NITRIDE LOSS FROM A SPREAD IN ACTIVE DENSITY

Premises and symbols
– ρ = active fraction of a region's area, 0 < ρ ≤ 1. The layout spans ρ_min to ρ_max, with ρ_min < ρ_max.
– Each active area carries nitride under oxide of thickness h. Side walls are vertical, so ρ does not change with depth.
– The trench oxide surface lies a depth r below the original nitride top. The pad touches active areas only, as long as the nitride loss stays below r.
– Every region carries the same mean pressure P, averaged over its whole area.
– Preston's law holds for both films: removal rate ∝ contact pressure, at fixed sliding speed.
– K = blanket oxide rate at P. K/S = blanket nitride rate at P. S = blanket rate ratio, oxide to nitride.
– Polishing stops when the region of density ρ_max clears.

Model layout
– Dummy active fill, with the same film stack, raises ρ_min from 0.2 to 0.4. ρ_max stays at 0.8.
– h = 300 nm.
– Assumed: S = 15, r = 80 nm, nitride thickness 100 nm.

Wanted: nitride loss N where the density is ρ_min.

WRONG ATTEMPT (its answer is wrong)

(W1) Oxide on active areas is removed at K/ρ.
(W2) A region of density ρ clears at t(ρ) = ρh/K.
(W3) The sparse region then waits Δt = h(ρ_max − ρ_min)/K.
(W4) Its nitride is removed at the blanket rate K/S.
(W5) N_wrong = (K/S)Δt = (h/S)(ρ_max − ρ_min).

With fill: N_wrong = 8 nm. This is the wrong answer.

SYMPTOM

Set S = 1, with trenches deep enough to stay out of contact. Nitride and oxide now polish alike, so clearing the oxide cannot change the removal rate.

Sparse region, total removal up to the stop:
   (K/ρ_min) · t(ρ_max) = hρ_max/ρ_min.

The wrong attempt gives instead:
   h + h(ρ_max − ρ_min).

The first minus the second is
   h(ρ_max − ρ_min)(1/ρ_min − 1),
which is positive for ρ_min < 1. Material is missing from the wrong account.

FAULTY LINE: W4

The contact area does not grow when nitride appears. The load on the sparse region still rests on the fraction ρ_min, so the contact pressure is still P/ρ_min. W1 includes this amplification for oxide; W4 drops it for nitride.

MENDED DERIVATION

1. Force balance on a region of area A:
   PA = p · ρA, so p = P/ρ.

2. Preston's law then gives the rates on active areas:
   oxide K/ρ, nitride K/(Sρ).

3. Clearing time: (K/ρ)t = h, so t(ρ) = ρh/K. The densest region clears last, at t(ρ_max) = ρ_max h/K.

4. Nitride at density ρ is exposed from t(ρ) to t(ρ_max):
   N(ρ) = [K/(Sρ)] · h(ρ_max − ρ)/K
        = (h/S)(ρ_max/ρ − 1).

5. dN/dρ = −hρ_max/(Sρ²) < 0. The loss is therefore largest at ρ_min, and every region obeys

   N(ρ) ≤ N(ρ_min) = (h/S)(ρ_max/ρ_min − 1).

The bound is reached at ρ_min. K cancels: a faster oxide rate at fixed S shortens the wait and speeds up nitride removal by the same factor.

Check at S = 1: h + N(ρ_min) = hρ_max/ρ_min, the total removal required above.

SIZE OF THE ERROR IN THE FILLED LAYOUT

Correct loss: N = 20 nm.
Wrong loss: 8 nm.
Shortfall: 12 nm.

In general,
   N/N_wrong = 1/ρ_min,
   N − N_wrong = (h/S)(ρ_max − ρ_min)(1/ρ_min − 1).

With fill the correct loss is 2.50 times the wrong one.

Before fill, at ρ_min = 0.2:
   correct 60 nm, wrong 12 nm, ratio 5.

Both correct losses are below r and below the nitride thickness. The contact premise therefore holds up to the stop, and nitride remains.

The slip also hides most of the benefit of the fill. Let fill raise ρ_min from ρ₀ to ρ₁ at fixed ρ_max:
   correct reduction in loss = (hρ_max/S)(1/ρ₀ − 1/ρ₁) = 40 nm,
   wrong reduction = (h/S)(ρ₁ − ρ₀) = 4 nm.

Their ratio is ρ_max/(ρ₀ρ₁) = 10. Fill leaves the stopping time ρ_max h/K unchanged. It shortens the sparse region's wait and also lowers the pressure on its nitride; the wrong attempt counts the shorter wait alone.

How does the nitride loss respond as fill raises ρ_min, and how much of that response does the wrong attempt catch? The plot shows both losses against ρ_min, with h = 300 nm, S = 15 and ρ_max = 0.8 held fixed. Between the two marked densities the correct loss falls steeply while the wrong one drops only slightly; both go to zero as ρ_min approaches ρ_max.

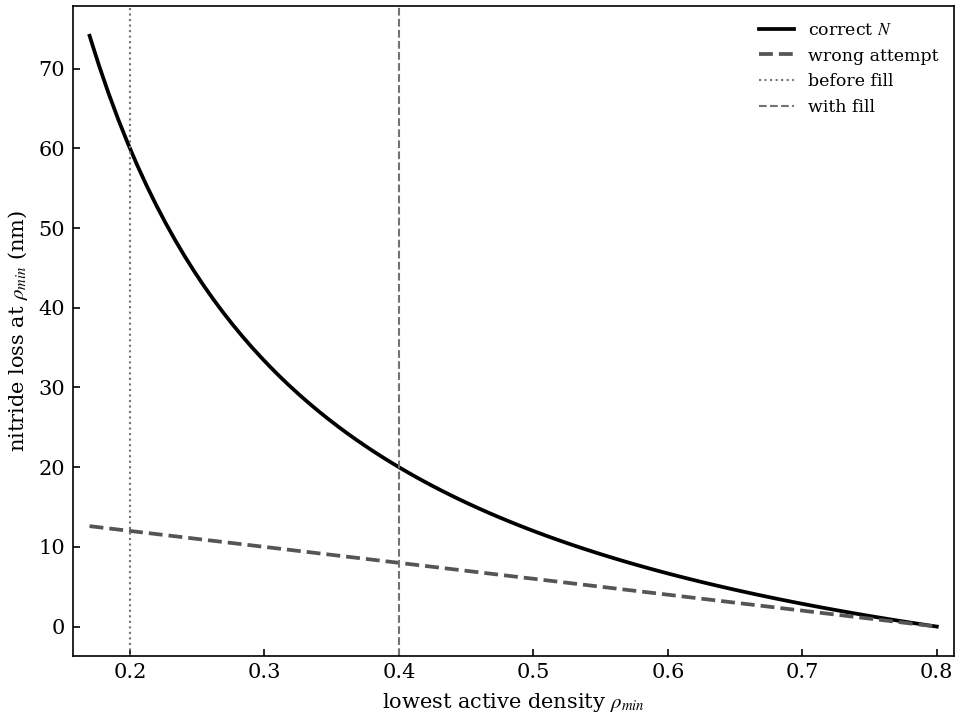

